# Reading the range of a harmonic shear modulus from a log–log plot

Dividing a strain energy by $\gamma^2$ turns a test of Hooke's law into a test of flatness. On logarithmic axes, an energy proportional to $\gamma^n$ becomes a line of slope $n-2$: harmonic behaviour is horizontal, and a quartic energy climbs two decades per decade of strain.

The example is a diamond-structure spring model with bond-stretching constant $\alpha$, angle-bending constant $\beta$ and lattice constant $a = 5.50$ Å. At each shear $\gamma$, the energy per cell of volume $\Omega$ is minimized over the sublattice shift, giving $E_{min}$; $E_0$ is the unstrained energy. The formula under test is the relaxed modulus $C_{44}=4\alpha\beta/[(\alpha+\beta)a]$.

**Step 1: find the two limits.** The dashed lines are the harmonic limits. The solid line for $\beta=0$ is the quartic one: the sublattices shift so that bond lengths are kept to first order, and only the second-order stretch costs energy.

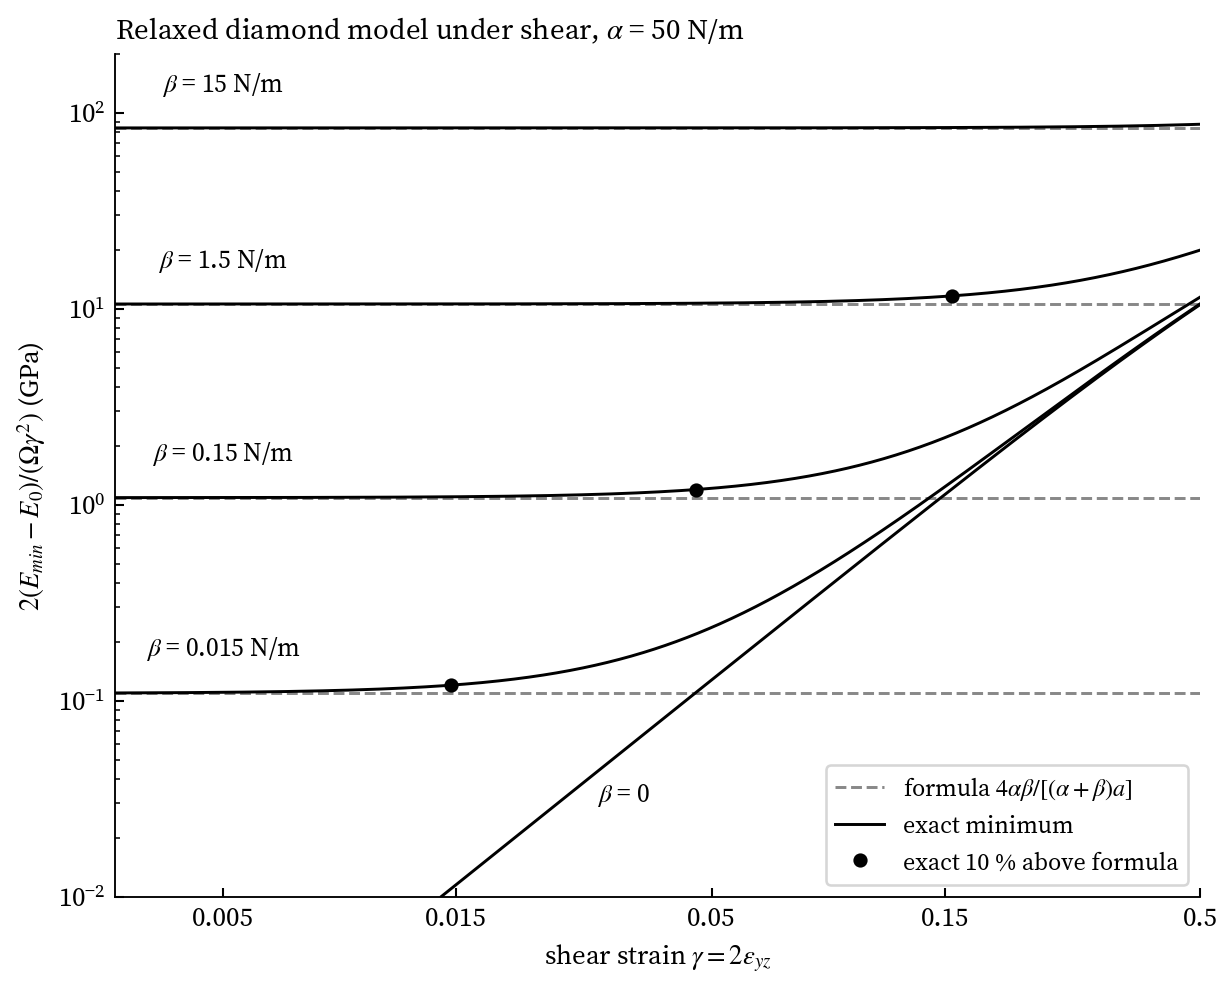

**Step 2: use the crossing.** For small $\beta/\alpha$, the plotted quantity is nearly the sum of the two limits, $C_{44}+B\gamma^2$, with $B\gamma^2$ given by the $\beta=0$ line. Where that line meets a dashed line, the two parts are equal. A 10 % excess therefore comes at a strain $\sqrt{10}$ times smaller. Try it on the dashed line for $\beta=0.15$ N/m: read the strain at the crossing, divide by 3.16, and you arrive at the dot on that curve, near $\gamma=0.046$.

**Step 3: turn one dot into a rule.** Since $C_{44}$ is nearly proportional to $\beta$ here, the limiting strain grows as $\sqrt{\beta/\alpha}$. The dot just used has $\beta/\alpha=0.003$, which fixes the prefactor:

$$\gamma_{10\%}\approx 0.84\sqrt{\beta/\alpha}.$$

Check it against the other two dots. It meets the lower one and falls slightly short of the upper one, so it errs on the safe side.

**Step 4: see where the rule ends.** For $\beta=15$ N/m it predicts a 10 % excess at $\gamma\approx0.46$, yet the top curve carries no dot. Stiffer angles reduce the sublattice shift, and with it the second-order bond stretch, so $B$ is smaller. Here the formula holds to within 5 % up to the right edge.

**Step 5: convert to the quantity you need.** The dots mark an error in energy. With an energy density $\tfrac12C_{44}\gamma^2+\tfrac12B\gamma^4$, the stress is $C_{44}\gamma+2B\gamma^3$ and the tangent modulus $C_{44}+6B\gamma^2$. At a dot, the stress is thus about 20 % above the linear law and the tangent modulus about 60 % above $C_{44}$.

**Range for 10 % accuracy, $\beta/\alpha$ from 0.0003 to 0.03:**

- energy: $\gamma\lesssim0.84\sqrt{\beta/\alpha}$
- stress: $\gamma\lesssim0.59\sqrt{\beta/\alpha}$
- tangent modulus: $\gamma\lesssim0.34\sqrt{\beta/\alpha}$

These prefactors belong to this spring model; anharmonic bonds would change $B$.